# Reading the coupling of a chirped mirror from its reflectance

## The data

A depth-graded Mo/Si mirror is modelled as a lossless stack of two materials, lit at normal incidence with a wavelength of 13.5 nm. The period $\Lambda(z)$ changes slowly with depth $z$. The layer of higher permittivity fills a fixed fraction $\Gamma=$ 0.40 of each period. At one depth the period equals the resonant value $\Lambda_B=$ 6.95 nm. The grading there is the dimensionless slope $g=|d\Lambda/dz|$.

Three stacks differ in their grading alone. Two detectors record the reflected and the incident beam, and their signals have the ratio $m=\eta R$. Here $R$ is the reflectance and $\eta$ the unknown gain ratio of the detectors, common to all three stacks. The values below, like the other data here, were made for this exercise and rounded as readings are.

| Stack | grading $g$ | signal ratio $m$ |
|---|---|---|
| 1 | 0.010 | 0.384 |
| 2 | 0.005 | 0.605 |
| 3 | 0.0025 | 0.801 |

Each $m$ has an independent standard uncertainty $\sigma=$ 0.002. The three gradings share one scale error with a standard uncertainty $u_g=$ 2 %, so their ratios are exact. The values of $\Lambda_B$, $\Gamma$ and the wavelength are taken as exact.

The task is to find the coupling $\kappa$, the gain ratio $\eta$ and the permittivity contrast $\Delta\varepsilon$ of the layers. Stack 3 is held back as a check.

## Step 1: from the wave equation to two amplitudes

Let the time factor be $e^{-i\omega t}$ and let $k_0$ be the vacuum wavenumber. Keep the mean and the first harmonic of the permittivity:

$$\varepsilon(z)=\bar\varepsilon+\varepsilon_1\cos\Phi(z),\qquad \Phi'=\frac{2\pi}{\Lambda(z)},\qquad k=k_0\sqrt{\bar\varepsilon}.$$

Write $E=a\,e^{ikz}+b\,e^{-ikz}$ with the condition $a'e^{ikz}+b'e^{-ikz}=0$. The equation $E''+k_0^2\varepsilon E=0$ then gives

$$a'=\frac{ik_0^2\varepsilon_1}{2k}\cos\Phi\,\left(a+b\,e^{-2ikz}\right).$$

**Pause and predict.** Near resonance $\Phi'\approx 2k$. Which product on the right has a slowly varying phase?

It is half of the second one, $\tfrac12 b\,e^{i(\Phi-2kz)}$. The model keeps this term and drops the rapidly oscillating ones. The same selection in $b'=-a'e^{2ikz}$ gives

$$a'=i\kappa\,b\,e^{i(\Phi-2kz)},\qquad b'=-i\kappa\,a\,e^{-i(\Phi-2kz)},\qquad \kappa=\frac{k_0^2\varepsilon_1}{4k}.$$

Now set $A=a\,e^{i(kz-\Phi/2)}$ and $B=b\,e^{-i(kz-\Phi/2)}$. The phases move into a local detuning $q$:

$$A'=iqA+i\kappa B,\qquad B'=-iqB-i\kappa A,\qquad q(z)=k-\frac{\pi}{\Lambda(z)}.$$

This convention matters: $q$ is half of the phase mismatch $2k-2\pi/\Lambda$.

## Step 2: passing through resonance

Let $q=\beta z$ with $\beta>0$, so that $1/\Lambda$ is linear in depth. Light enters from $z\to-\infty$, and none enters from the far side. The stack is long enough for the limits $z\to\pm\infty$ to apply, and its ends add no reflection.

**Pause and predict.** Differentiate the equation for $A'$ and eliminate $B$. Does a term in $B$ survive?

It cancels, and what remains is

$$A''+\left(\beta^2z^2-\kappa^2-i\beta\right)A=0.$$

With $\zeta=e^{-i\pi/4}\sqrt{2\beta}\,z$ this is Weber's equation,

$$\frac{d^2A}{d\zeta^2}+\left(\nu+\tfrac12-\tfrac{\zeta^2}{4}\right)A=0,\qquad \nu=-\frac{i\kappa^2}{2\beta}.$$

The solution $A=D_\nu(\zeta)$, a parabolic cylinder function, behaves as $\zeta^\nu e^{-\zeta^2/4}$ for large $|\zeta|$ with $|\arg\zeta|<3\pi/4$. For $z\to+\infty$, where $\arg\zeta=-\pi/4$, it gives $B=(A'-iqA)/(i\kappa)\to0$, as required.

For $z\to-\infty$ the argument is $3\pi/4$. A second term proportional to $\zeta^{-\nu-1}e^{\zeta^2/4}$ joins there. Both exponentials have modulus one on this ray and $\nu$ is imaginary, so the second term fades as $1/|\zeta|$ against the first.

The modulus of the first term is $|\zeta^\nu|=\exp\left[(\kappa^2/2\beta)\arg\zeta\right]$. Between the two ends $\arg\zeta$ differs by $\pi$, hence

$$T=\frac{|A(+\infty)|^2}{|A(-\infty)|^2}=e^{-\pi\kappa^2/\beta}.$$

The amplitude equations conserve $|A|^2-|B|^2$, so $R=1-T$. For $\beta<0$, the pair $(A^*,-B^*)$ obeys the same equations with $q$ replaced by $-q$. Both signs are therefore covered by

$$\boxed{R=1-\exp\left(-\frac{\pi\kappa^2}{|dq/dz|}\right)}$$

**Check yourself.** For weak coupling, put a constant $a$ into the equation for $b'$. What reflectance follows?

With $\Phi-2kz=-\beta z^2$, up to a constant phase, the reflected amplitude has the modulus $\kappa|a|\left|\int_{-\infty}^{\infty}e^{i\beta z^2}dz\right|=\kappa|a|\sqrt{\pi/\beta}$. Thus $R\to\pi\kappa^2/\beta$, which is the first term in the expansion of the boxed result.

## Step 3: what the signals determine

Since $dq/dz=\pi\Lambda'/\Lambda^2$, the slope at resonance is $|dq/dz|=\pi g/\Lambda_B^2$. The model for the data becomes

$$m=\eta\left[1-\exp\left(-\frac{(\kappa\Lambda_B)^2}{g}\right)\right].$$

**Pause and predict.** Stack 2 has half the grading of stack 1. If stack 1 transmits the fraction $x$, what does stack 2 transmit?

Halving $g$ doubles the exponent, so stack 2 transmits $x^2$. The gain ratio cancels in the quotient:

$$\frac{m_2}{m_1}=\frac{1-x^2}{1-x}=1+x.$$

With $s=-\ln x$, the unknowns follow in closed form:

$$x=\frac{m_2}{m_1}-1,\qquad \kappa=\frac{\sqrt{g_1s}}{\Lambda_B},\qquad \eta=\frac{m_1^2}{2m_1-m_2}.$$

The data give $x=$ 0.576 and $s=$ 0.552. The coupling is $\kappa=$ 0.0107 nm⁻¹, and the gain ratio is $\eta=$ 0.905. The reflectances of stacks 1 and 2 are then 0.424 and 0.669.

## Step 4: from coupling to layer contrast

For layers whose permittivities differ by $\Delta\varepsilon>0$, the first Fourier coefficient is $\varepsilon_1=2\Delta\varepsilon\sin(\pi\Gamma)/\pi$. At resonance $k=\pi/\Lambda_B$. Together with the expression for $\kappa$ this yields

$$\kappa\Lambda_B=\frac{\Delta\varepsilon\,\sin(\pi\Gamma)}{2\bar\varepsilon},\qquad \bar\varepsilon=\left(\frac{\lambda}{2\Lambda_B}\right)^2,$$

where $\lambda$ is the vacuum wavelength. The mean permittivity is $\bar\varepsilon=$ 0.943, and the contrast is

$$\Delta\varepsilon=\frac{2\bar\varepsilon\,\kappa\Lambda_B}{\sin(\pi\Gamma)}.$$

Its value is 0.147. It belongs to the lossless model and the made-up data.

## Step 5: how the errors carry through

To first order, independent errors in $m_1$ and $m_2$ give

$$\sigma_x=\frac{\sigma}{m_1}\sqrt{1+(1+x)^2},\qquad \frac{\sigma_s}{s}=\frac{\sigma_x}{x\,s}.$$

**Pause and predict.** The coupling is proportional to $\sqrt{g_1s}$. What happens to the relative errors of $g_1$ and $s$?

Both are halved, and they add in quadrature:

$$\frac{\sigma_\kappa}{\kappa}=\frac12\sqrt{u_g^2+\left(\frac{\sigma_x}{x\,s}\right)^2},\qquad
\sigma_\eta=\sigma\,\frac{\sqrt{1+4x^2}}{(1-x)^2}.$$

| Quantity | value | standard uncertainty |
|---|---|---|
| $\kappa$ (nm⁻¹) | 0.0107 | 2.0 × 10⁻⁴ |
| $\eta$ | 0.905 | 0.017 |
| $\Delta\varepsilon$ | 0.147 | 0.0027 |

The relative uncertainty of $\kappa$ is 1.8 %. The signals contribute 1.5 % and the grading scale 1.0 %, so the signals dominate. The contrast has the same relative uncertainty, because it is proportional to $\kappa$ when the exact data are fixed.

The errors of $\kappa$ and $\eta$ are linked. Raising $m_1$ lowers $x$, which raises $\kappa$ and lowers $\eta$. Raising $m_2$ does the reverse. An error in either signal therefore moves the two results in opposite directions.

## Step 6: test the stack that was held back

**Pause and predict.** Stack 3 has a quarter of the grading of stack 1. Can its signal be predicted from $m_1$ and $m_2$ alone?

It transmits $x^4$, and $1-x^4=(1-x^2)(1+x^2)$. Therefore

$$m_3=m_2\left(1+x^2\right),\qquad
\sigma_{m_3}=\sigma\sqrt{(1+2x+3x^2)^2+\left[2x(1+x)^2\right]^2}.$$

The prediction is 0.805 with a standard uncertainty of 0.0085, and the reading is 0.801. They differ by 0.0044. Prediction and reading error together have a standard uncertainty of 0.0087, which exceeds the difference. The third stack agrees with the model within its errors.

## Step 7: the fastest grading for a required reflectance

Suppose a new stack of the same layers must reach $R_{\rm req}=$ 0.70. Solving the reflectance formula for $g$ gives

$$g\le g_{\max}=\frac{(\kappa\Lambda_B)^2}{-\ln(1-R_{\rm req})}=\frac{g_1\,s}{-\ln(1-R_{\rm req})}.$$

**Pause and predict.** The new grading is set on the same scale as $g_1$. Does the scale error $u_g$ enter the setting?

It cancels, since $g_{\max}$ and $g_1$ carry the same factor. The relative uncertainty of the setting is $\sigma_x/(xs)$. The limit is $g_{\max}=$ 0.00459 with a standard uncertainty of 1.4 × 10⁻⁴. To first order in $g$, this is a period change of $g_{\max}\Lambda_B=$ 0.0319 nm from one period to the next.

Reflectance $R$ is plotted against the grading $g$, with $\kappa=$ 0.0107 nm⁻¹ and $\Lambda_B=$ 6.95 nm held fixed and the readings converted by $R=m/\eta$. Stacks 1 and 2 lie on the curve because they determine $\kappa$ and $\eta$, while stack 3, which was held back, falls close to it. The curve drops as the grading gets faster and crosses the required reflectance at $g_{\max}$, so only gradings up to that limit meet the requirement.

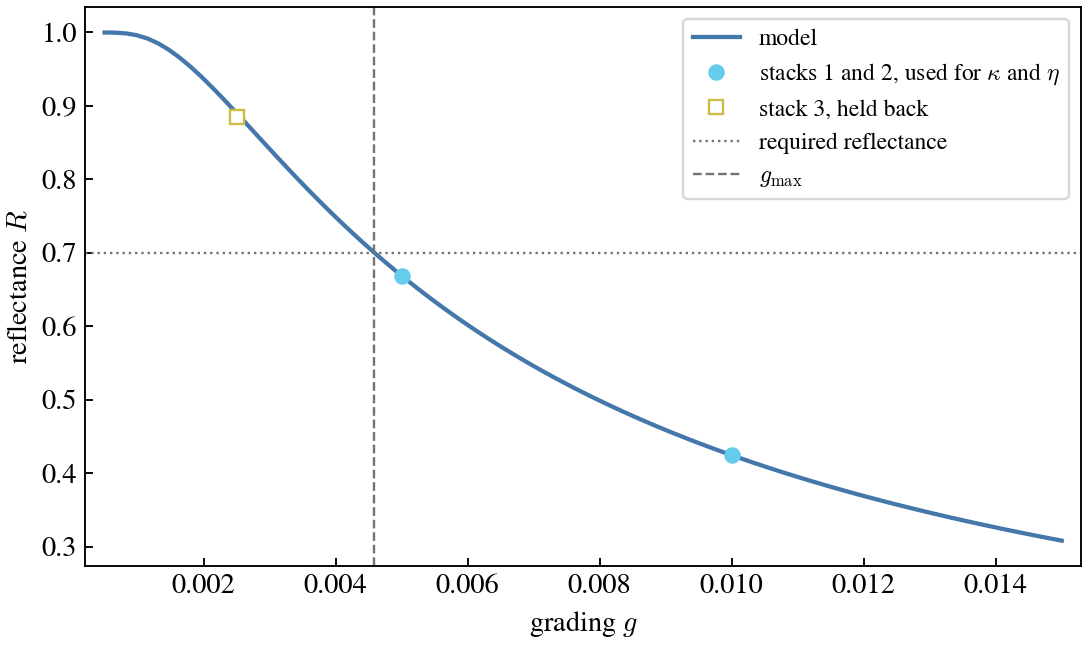

## Step 8: choose a better pair of stacks

Let a new pair again have gradings in the ratio 2 to 1, with the same $\eta$ and $\sigma$. If the faster stack has the exponent $u$, the signals contribute to the relative error of $\kappa$ the amount

$$\frac{\sigma}{\eta}\,F(u),\qquad F(u)=\frac{\sqrt{1+(1+e^{-u})^2}}{2u\,e^{-u}(1-e^{-u})}.$$

**Pause and predict.** Is it better to make $u$ very small or very large?

Neither: $F$ diverges in both limits. For small $u$ the signals are weak and their quotient approaches 2. For large $u$ the quotient approaches 1, and $x$ is lost in the noise.

The minimum lies at $u=$ 1.57, which corresponds to $g=$ 0.00351 for the faster stack and half of that for the slower one. The contribution of the signals then falls from 1.5 % to 0.67 %.